\section*{Zero-failure upper bound on a failure probability}

A test consists of $n\ge 1$ trials, each of which either fails or succeeds. Problems 1 to 6 rest on three premises: $n$ is fixed before the test, the trials are independent, and every trial has the same unknown failure probability $p$. The number of failures is $X$, and a test with $X=0$ is called a \emph{clean run}. The symbol $P_p$ denotes a probability computed at the value $p$. The confidence level is $1-a$, with $0<a<1$.

\subsection*{Problem 1. The probability of a clean run}

Find the distribution of $X$ and the value of $p$ that makes a clean run most probable. Decide whether that value can serve as an upper limit on $p$.

\paragraph{Solution.} By independence, a particular sequence with $k$ failures has probability $p^k(1-p)^{n-k}$. There are $\binom{n}{k}$ such sequences, so
\begin{equation}
P_p(X=k)=\binom{n}{k}p^k(1-p)^{n-k},\qquad P_p(X=0)=(1-p)^n .
\label{eq:binom}
\end{equation}
The probability of a clean run falls strictly from 1 to 0 as $p$ goes from 0 to 1. The maximum-likelihood estimate after a clean run is therefore zero.

\emph{Predict before reading on: how often can a rule be wrong if it reports the upper limit zero after each clean run?}

For any $p>0$ the rule is wrong whenever the run is clean, so it is wrong with probability at least $(1-p)^n$. This approaches 1 as $p\to0$. An upper limit with a controlled error probability has to be positive after a clean run.

\subsection*{Problem 2. Which values does a clean run exclude?}

Call a value of $p$ excluded if it gives a clean run a probability below $a$. Find the largest value $p_U$ that is not excluded.

\paragraph{Solution.} Since $(1-p)^n$ decreases strictly, the values that remain form an interval $0\le p\le p_U$, whose end satisfies
\begin{equation}
(1-p_U)^n=a .
\label{eq:cond}
\end{equation}

\emph{Predict: does $p_U$ rise or fall when more confidence is demanded? And when more trials are run?}

Taking the $n$th root gives
\begin{equation}
p_U=1-a^{1/n}.
\label{eq:pu}
\end{equation}
More confidence means a smaller $a$, hence a smaller $a^{1/n}$ and a larger $p_U$. More trials bring $a^{1/n}$ closer to 1 and lower $p_U$.

\subsection*{Problem 3. Why this is a confidence limit}

An upper confidence limit at level $1-a$ is a function $U(X)$ of the count for which
\begin{equation}
P_p\bigl(U(X)<p\bigr)\le a\qquad\text{for every } p\in[0,1].
\label{eq:cover}
\end{equation}
The event $U(X)<p$ is called a \emph{miss}. The probability refers to the random count $X$, with $p$ held fixed. Construct such a function with $U(0)=p_U$.

\paragraph{Solution.} The rule needs a value for every count. Replace the probability of a clean run by that of at most $k$ failures,
\begin{equation}
F(k;p)=\sum_{j=0}^{k}\binom{n}{j}p^j(1-p)^{n-j}.
\label{eq:cdf}
\end{equation}
For $j<n$, the derivative of the $j$th term with respect to $p$ is $g_{j-1}-g_j$, where $g_j=n\binom{n-1}{j}p^j(1-p)^{n-1-j}$ and $g_{-1}=0$. The sum telescopes, so for $k<n$ and $0<p<1$
\begin{equation}
\frac{\partial F(k;p)}{\partial p}=-n\binom{n-1}{k}p^k(1-p)^{n-1-k}<0 .
\label{eq:slope}
\end{equation}
Thus $F(k;p)$ falls strictly from 1 to 0, and $F(k;U)=a$ has one root. Take that root as $U(k)$, and set $U(n)=1$. For $k=0$ the defining condition is Eq.~\eqref{eq:cond}, so $U(0)=p_U$.

\emph{Predict: at a fixed true $p$, which counts produce a miss, and what is their total probability?}

By Eq.~\eqref{eq:slope}, $U(k)<p$ is equivalent to $F(k;p)<a$; for $k=n$ both statements are false. If no count satisfies this inequality, the miss probability is zero. Otherwise let $k^*$ be the largest count that does. Since $F$ does not decrease with $k$, the misses are the counts from 0 to $k^*$, and
\begin{equation}
P_p\bigl(U(X)<p\bigr)=F(k^*;p)<a .
\label{eq:miss}
\end{equation}
This proves Eq.~\eqref{eq:cover}.

As an example take $n=10$ and $a=0.05$. The first three limits are $U(0)=0.259$, $U(1)=0.394$ and $U(2)=0.507$. If the true value is $p=0.45$, the counts 0 and 1 miss. Their total probability is 0.0233, which is below $a$.

\subsection*{Problem 4. Can the limit be lowered?}

Another function $V(X)$ of the count reports $V(0)<p_U$. Can it satisfy Eq.~\eqref{eq:cover}?

\paragraph{Solution.} One value of $p$ with a miss probability above $a$ is enough to disqualify $V$.

\emph{Predict: where should that value be sought?}

Choose $p$ with $V(0)<p<p_U$. Every clean run is then a miss, so
\begin{equation}
P_p\bigl(V(X)<p\bigr)\ge(1-p)^n>(1-p_U)^n=a .
\label{eq:sharp}
\end{equation}
The rule violates Eq.~\eqref{eq:cover}, whatever it reports for other counts. Hence $p_U$ is the smallest value that an upper confidence limit based on the count can take after a clean run.

In the ten-trial example, a rule with $V(0)=0.20$ misses the true value $p=0.22$ with probability at least 0.0834, which exceeds $a$.

\subsection*{Problem 5. The rule of three}

Find the behaviour of $p_U$ for large $n$ at fixed $a$, and bound the error of the leading term.

\paragraph{Solution.} Put $\lambda=-\ln a>0$ and $x=\lambda/n$. Then
\begin{equation}
p_U=1-e^{-x}=\int_0^x e^{-t}\,dt .
\label{eq:int}
\end{equation}

\emph{Predict: does replacing the integrand by 1 move the limit up or down?}

For $t>0$ we have $1-t<e^{-t}<1$. Integration from 0 to $x$ gives, for every $n$,
\begin{equation}
\frac{\lambda}{n}-\frac{\lambda^2}{2n^2}<p_U<\frac{\lambda}{n}.
\label{eq:bounds}
\end{equation}
The replacement moves the limit up. Raising a limit creates no new misses, so $\lambda/n$ keeps the confidence level. Dividing Eq.~\eqref{eq:bounds} by $\lambda/n$ shows that
\begin{equation}
0<1-\frac{p_U}{\lambda/n}<\frac{\lambda}{2n},\qquad \lim_{n\to\infty}np_U=-\ln a .
\label{eq:limit}
\end{equation}
At the 95\% level, $\lambda=2.996$, slightly below 3. At this level, therefore,
\begin{equation}
p_U<\frac{3}{n}\quad\text{for every } n,\qquad p_U\approx\frac{3}{n}\quad\text{for large } n .
\label{eq:three}
\end{equation}
This is the rule of three.

The plot below shows the exact limit $p_U$ against $n$ at the 95\% level, together with $3/n$ and the lower bound of Eq.~\eqref{eq:bounds}. The exact limit lies between the two, and all three curves draw together as $n$ grows. For short tests the rule of three is safe but loose: it exceeds $p_U$ by 16\% at $n=10$, and for $n\le 3$ it excludes no value of $p$ at all.

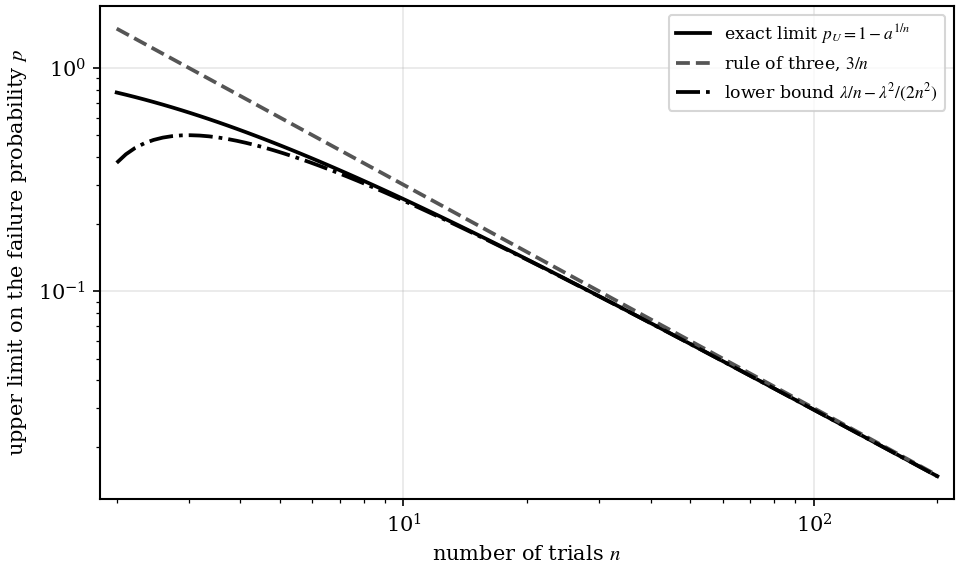

\subsection*{Problem 6. Planning the test}

How many trials must be planned so that a clean run gives $p_U\le p_0$, for a target $0<p_0<1$? If the test is passed by a clean run and failed otherwise, what is the probability of passing?

\paragraph{Solution.} By Eq.~\eqref{eq:pu}, the requirement is $(1-p_0)^n\le a$, or $n\ln(1-p_0)\le\ln a$.

\emph{Predict: what happens to the inequality when it is solved for $n$?}

It reverses, because $\ln(1-p_0)$ is negative. The smallest admissible integer is
\begin{equation}
n_{\min}=\left\lceil\frac{\ln a}{\ln(1-p_0)}\right\rceil ,
\label{eq:plan}
\end{equation}
where the brackets mean rounding up. By Eq.~\eqref{eq:binom}, the probability of passing is $(1-p)^{n_{\min}}$. It is at most $a$ for $p\ge p_0$. It is also below 1 for $0<p<p_0$, so a process that meets the target can fail the test.

\subsection*{Problem 7. Trials that fail together}

Let the $n$ trials form $B=n/m$ blocks of $m$ trials each, with $B$ fixed in advance. The blocks are independent and identically distributed. Each trial still fails with probability $p$, but the dependence within a block is arbitrary. What limit on $p$ follows from a clean run?

\paragraph{Solution.} Let $q$ be the probability that a block contains at least one failure. The number of such blocks is binomial with parameters $B$ and $q$, so Problem 3 applies to $q$.

\emph{Predict: which is larger, $p$ or $q$?}

A failure in the first trial of a block implies a failure in that block, so $p\le q$. A limit that does not miss $q$ therefore does not miss $p$. After a clean run the limit is
\begin{equation}
q_U=1-a^{1/B}=1-a^{m/n}.
\label{eq:block}
\end{equation}
These premises admit the case in which all trials of a block fail or succeed together. Then $q=p$, and the argument of Problem 4 shows that $q_U$ cannot be lowered. By Eq.~\eqref{eq:limit}, $q_U/p_U\to m$ as $B\to\infty$ at fixed $m$.

\subsection*{Problem 8. A wafer-handling robot}

A robot completes a test of $n=50000$ wafer transfers, a number fixed in advance, without a drop. In parts (a) to (c), model the moves as independent trials with a common drop probability $p$. Use the 95\% level unless another is named; ppm means drops per million moves.

\begin{enumerate}
\item[(a)] Find the upper limit on $p$ and compare it with the rule of three.
\item[(b)] Find a lower limit on the mean number of moves up to and including the first drop. Repeat at the 90\% and 99\% levels.
\item[(c)] Does the run demonstrate a target of $p_0=10$ ppm? If not, plan a test for that target.
\item[(d)] Find the limit if the moves form independent, identically distributed blocks of an assumed size $m=25$, with arbitrary dependence inside each block.
\end{enumerate}

\paragraph{Solution.} (a) Equation~\eqref{eq:pu} gives
\begin{equation}
p_U=59.913\ \text{ppm}.
\label{eq:robot}
\end{equation}
The leading term $\lambda/n$ is 59.915 ppm. By Eq.~\eqref{eq:limit}, $p_U$ lies below it by a fraction smaller than 0.0030\%. The rule of three gives 60 ppm, which exceeds $p_U$ by 0.15\%.

(b) Let $T$ be the number of the move on which the first drop occurs in continued operation under the same model. The event $T>k$ is a clean run of $k$ moves, so for $p>0$ the mean is
\begin{equation}
E[T]=\sum_{k=0}^{\infty}P_p(T>k)=\sum_{k=0}^{\infty}(1-p)^k=\frac1p .
\label{eq:mean}
\end{equation}
The inequality $1/U(X)>1/p$ describes the same event as a miss. Hence $1/p_U$ is a lower confidence limit on $E[T]$ at the same level.

\begin{center}
\begin{tabular}{cccc}
\hline
Level (\%) & $\lambda$ & $p_U$ (ppm) & $1/p_U$ (moves)\\
\hline
90 & 2.303 & 46.1 & 21715\\
95 & 2.996 & 59.9 & 16691\\
99 & 4.605 & 92.1 & 10858\\
\hline
\end{tabular}
\end{center}

(c) The target is not demonstrated, since $p_U>p_0$. A robot with $p=p_0$ would complete the 50000 moves without a drop with probability 60.7\%.

\emph{Predict from the rule of three: how many times longer must the test be?}

Equation~\eqref{eq:plan} gives 299572 moves, about six times as many. A robot with $p=p_0/10$ passes that longer test with probability 74.1\%.

(d) There are $B=2000$ blocks, and Eq.~\eqref{eq:block} gives $q_U=1497$ ppm, which is 24.98 times $p_U$. At the 95\% level, the 50000 moves without a drop thus bound the drop probability by 1497 ppm per the block model, and by 59.9 ppm when the moves are independent.